Fold condition and three steady states of a p-n-p-n device

Problem. Reduce the steady drift-diffusion problem of a four-layer device to two coupled transistors. Find the condition for a fold, a point where the slope dV/dJ of voltage against current density passes through zero. Count the steady states between two folds, and illustrate the results with a model thyristor.

1. Premises and conventions

The layers are, in order, p anode, n base, p base and n cathode. The first three form transistor 1 (pnp) and the last three form transistor 2 (npn). The centre junction is the collector of both. V₁ and V₂ are the forward voltages of the anode and cathode junctions, which are the emitters, and U is the reverse voltage of the centre junction. The current density J ≥ 0 is counted from anode to cathode. The elementary charge is q, and V_T = kT/q.

(a) The device is one-dimensional, isothermal and in a steady state, with no gate current. J is therefore the same in every cross-section.

(b) Each base is neutral, of fixed width W and uniform doping N, and in low injection. Its minority carriers move by diffusion, with constant diffusivity D and lifetime τ.

(c) The applied voltage falls across the three junctions:

V = V₁ + U + V₂.  (1)

(d) At the edge of a junction with forward voltage v the minority density is m₀ exp(v/V_T), where m₀ = n_i²/N and n_i is the intrinsic density. This is Shockley's boundary condition for nondegenerate carriers.

(e) No minority current flows in the two outer layers. Emitter junction j (j = 1, 2) carries a smooth recombination current R_j(V_j), with R_j(0) = 0 and derivative R_j′ ≥ 0. The centre junction carries a leakage current GU, with constant G > 0, and does not multiply carriers.

We abbreviate

E_j = exp(V_j/V_T), X_j = E_j − 1, y = exp(−U/V_T), s = 1 − y.

2. The boundary-value problem in a base

Let x run from the emitter edge, x = 0, to the collector edge, x = W, and drop the index j for the moment. By (b) the continuity equation for the excess minority density Δ is DΔ″ = Δ/τ. By (d) its boundary values are Δ(0) = m₀X and Δ(W) = −m₀s. With L = √(Dτ) the solution is

Δ(x) = m₀[X sinh((W − x)/L) − s sinh(x/L)]/sinh(W/L).  (2)

Holes moving towards the centre junction in the n base, and electrons moving towards it in the p base, both carry current from anode to cathode. In either base the minority current is therefore

−qDΔ′ = (qDm₀/L)[X cosh((W − x)/L) + s cosh(x/L)]/sinh(W/L).

Define, for each base,

A = (qDm₀/L) coth(W/L), β = 1/cosh(W/L),  (3)

so that 0 < β < 1. The minority current is then A(X + βs) at the emitter edge and A(βX + s) at the collector edge.

3. The two-transistor reduction

By (a) each junction carries the whole current J. Adding the junction currents of (e) gives

J = A_j(X_j + β_j s) + R_j(V_j), j = 1, 2,  (4)

C_j = A_j(β_j X_j + s),  (5)

J = C₁ + C₂ + GU,  (6)

where C_j is the collector current of transistor j.

Write (4) as A_j X_j + R_j(V_j) = J − β_j A_j s. The left side increases strictly with V_j, from a limit not above −A_j to +∞. The right side exceeds −A_j, because J ≥ 0, s < 1 and β_j < 1. Hence (4) has one solution V_j for each J and U. By the implicit function theorem V_j and C_j are smooth functions of J and U.

Since ds = (y/V_T)dU, the differential of (4) is

dJ = (A_j E_j/V_T + R_j′)dV_j + (β_j A_j y/V_T)dU.

Solving for dV_j,

dV_j = r_j dJ − (r_j β_j A_j y/V_T)dU, with r_j = 1/(A_j E_j/V_T + R_j′).  (7)

The differential of (5) is dC_j = (β_j A_j E_j/V_T)dV_j + (A_j y/V_T)dU. Inserting (7),

dC_j = α_j dJ + (1 − α_j β_j)(A_j y/V_T)dU, with α_j = β_j A_j E_j r_j/V_T.  (8)

Thus α_j is the derivative of collector current with respect to emitter current at fixed collector voltage. It is the small-signal common-base gain: α₁ = α_pnp and α₂ = α_npn. Because R_j′ ≥ 0, it obeys 0 < α_j ≤ β_j < 1.

4. The fold condition

Insert (8) into the differential of (6):

(1 − α₁ − α₂)dJ = g dU,  (9)

g = G + (y/V_T)[A₁(1 − α₁β₁) + A₂(1 − α₂β₂)].

Here g is the derivative of the right side of (6) with respect to U at fixed J. Since g ≥ G > 0, that side increases strictly from −∞ to +∞ with U. Each J ≥ 0 therefore fixes one U, then V₁ and V₂ by (4), and the carrier profiles by (2). The steady states form a single smooth curve V(J). It starts at V(0) = 0, because zero junction voltages solve (4) to (6) at J = 0.

Equation (9) gives dU/dJ = (1 − α₁ − α₂)/g. The centre-junction voltage is thus stationary if and only if

α_npn + α_pnp = 1.  (10)

The gains in (10) are derivatives. The ratios C_j/J obey a different relation: by (6) their sum is 1 − GU/J, which equals 1 at U = 0.

For the terminal voltage, add the two equations (7) to dU, as (1) requires, and use (9):

dV/dJ = r + κ(1 − α₁ − α₂)/g,  (11)

r = r₁ + r₂, κ = 1 − (y/V_T)(r₁β₁A₁ + r₂β₂A₂).

A fold of V(J) therefore satisfies

κ(α_npn + α_pnp − 1) = gr.  (12)

If the emitter voltages are treated as constants, so that dV = dU, the fold condition is (10). For a strongly reverse-biased centre junction, y → 0, we have κ → 1 and g → G. Then (12) becomes α_npn + α_pnp = 1 + Gr, which tends to (10) as Gr → 0.

At a fold the linearised equations have a solution with dJ ≠ 0 and dV = 0. The Jacobian of the voltage-driven problem is therefore singular there, while the current-driven problem keeps its unique solution.

5. Counting the steady states

Let the curve be S-shaped in the following sense. It has two folds, at J_b < J_h. The slope dV/dJ is positive below J_b, negative between the folds and positive above J_h. Further, V → ∞ as J → ∞, and V_h = V(J_h) is positive. The negative slope implies V_h < V_b, where V_b = V(J_b).

Choose V₀ with V_h < V₀ < V_b, and consider three intervals.

On 0 < J < J_b, V rises from 0 to V_b.
On J_b < J < J_h, V falls from V_b to V_h.
On J > J_h, V rises from V_h without bound.

Each of these voltage ranges contains V₀. The intermediate value theorem gives a solution of V(J) = V₀ in each interval, and strict monotonicity excludes a second one in the same interval. By section 4 each J belongs to one state. There are therefore exactly three steady states at every voltage between the folds.

At V₀ = V_b or V₀ = V_h two of them merge, leaving two. At other positive voltages there is one. If monotonicity within the intervals is not assumed, the intermediate value theorem still gives at least three states between V_h and V_b.

6. A model with an explicit curve

Take R₁ = 0 and R₂ = J_r(z − 1), where z = exp(V₂/2V_T) and J_r is a positive constant. Then X₂ = z² − 1 and r₂ = V_T/(A₂z² + J_r z/2), and (8) gives

α₁ = β₁, α₂ = 2β₂A₂z/(2A₂z + J_r).

The two equations (4) become

A₁X₁ = J − β₁A₁s, J = A₂(z² − 1 + β₂s) + J_r(z − 1).  (13)

The first gives C₁ = β₁J + A₁(1 − β₁²)s, so (6) reads

(1 − β₁)J = A₁(1 − β₁²)s + A₂[β₂(z² − 1) + s] + GU.

Define

δ = β₁ + β₂ − 1, z* = (1 − β₁)J_r/(2δA₂),

B = A₁(1 − β₁²) + A₂(1 − β₂ + β₁β₂),

and suppose δ > 0 and z* > 1. Substituting J from (13) and completing the square,

Bs + GU = (1 − β₁)J_r(z − 1) − δA₂(z² − 1) = δA₂[(z* − 1)² − (z − z*)²].  (14)

Since B > 0, the left side increases with U. Hence U has a single maximum, at z = z*. This agrees with (10), because

α₁ + α₂ − 1 = 2δA₂(z − z*)/(2A₂z + J_r).  (15)

A value of z fixes U by (14) and J by (13), so different currents have different z. Also z → ∞ as J → ∞, by (13) with s < 1. The continuous function z(J) is therefore increasing. Finally E₁ = 1 − β₁ + β₁y + J/A₁ > β₁y, so

V = V_T ln(E₁z²/y) > V_T ln(β₁z²),  (16)

and V grows without bound, as section 5 requires.

To trace the curve, choose U, solve the quadratic (14) for z, and evaluate (13) and (16). The smaller root gives the part before the maximum of U, and the larger root the part after it.

7. Numerical illustration

Consider a model of a silicon thyristor at 300 K whose lightly doped n base has a neutral width W₁ = 200 µm. All the following parameters are assumed, and the results are those of the model.

Both bases: n_i = 10¹⁰ cm⁻³, τ = 10⁻⁵ s.
n base: N₁ = 10¹⁴ cm⁻³, D₁ = 12 cm²/s.
p base: N₂ = 10¹⁷ cm⁻³, D₂ = 20 cm²/s, W₂ = 30 µm.
Junctions: J_r = 2 × 10⁻⁹ A/cm², G = 10⁻⁷ S/cm².

Equation (3) gives β₁ = 0.314, β₂ = 0.978, A₁ = 1.85 × 10⁻¹⁰ A/cm² and A₂ = 1.08 × 10⁻¹² A/cm². Then δ = 0.292 and z* = 2170. Condition (10) is met at the maximum of the centre-junction voltage, U = 14.85 V.

Solving (12) gives two folds.

Breakover fold: J_b = 9.47 × 10⁻⁶ A/cm², V_b = 15.53 V, α_npn + α_pnp = 1.00063.

Holding fold: J_h = 6.22 × 10⁻⁵ A/cm², V_h = 0.519 V, α_npn + α_pnp = 1.174.

At breakover gr/κ = 6.27 × 10⁻⁴, so (10) holds to better than one part in a thousand, although the ratios C_j/J add up to 0.843. At the holding fold the centre junction is forward biased, U = −0.267 V, and gr/κ = 0.174. By (15) the sum of the gains passes through 1 once, so this second fold arises from the emitter term gr in (12).

Sampling (11) along the curve gives the signs +, −, + on the three intervals of section 5. At V₀ = 0.55 V, which lies between V_h and V_b, the three steady states are as follows.

Blocking state: J = 3.84 × 10⁻⁸ A/cm², U = 0.257 V, α_npn + α_pnp = 0.335, dV/dJ > 0.

Intermediate state: J = 3.20 × 10⁻⁵ A/cm², U = −0.198 V, α_npn + α_pnp = 1.128, dV/dJ < 0.

Conducting state: J = 4.40 × 10⁻⁴ A/cm², U = −0.341 V, α_npn + α_pnp = 1.247, dV/dJ > 0.

Among these three states and the two folds, the largest ratio of minority density to doping at a base edge is 0.0255, reached in the n base in the conducting state. All five thus meet the low-injection premise (b).

Where do these five points lie on the curve V(J)? The plot shows the curve given by (13), (14) and (16) for the parameters above, on logarithmic axes: V rises to V_b = 15.53 V at breakover, falls to a shallow minimum V_h = 0.519 V at the holding fold, and then rises slowly. The line V₀ = 0.55 V cuts each of the three branches once, at the blocking, intermediate and conducting states in order of increasing J.

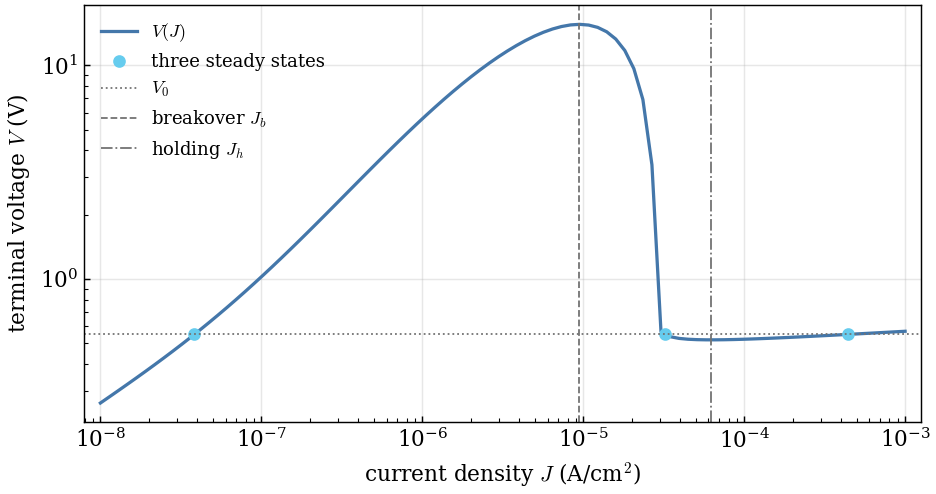

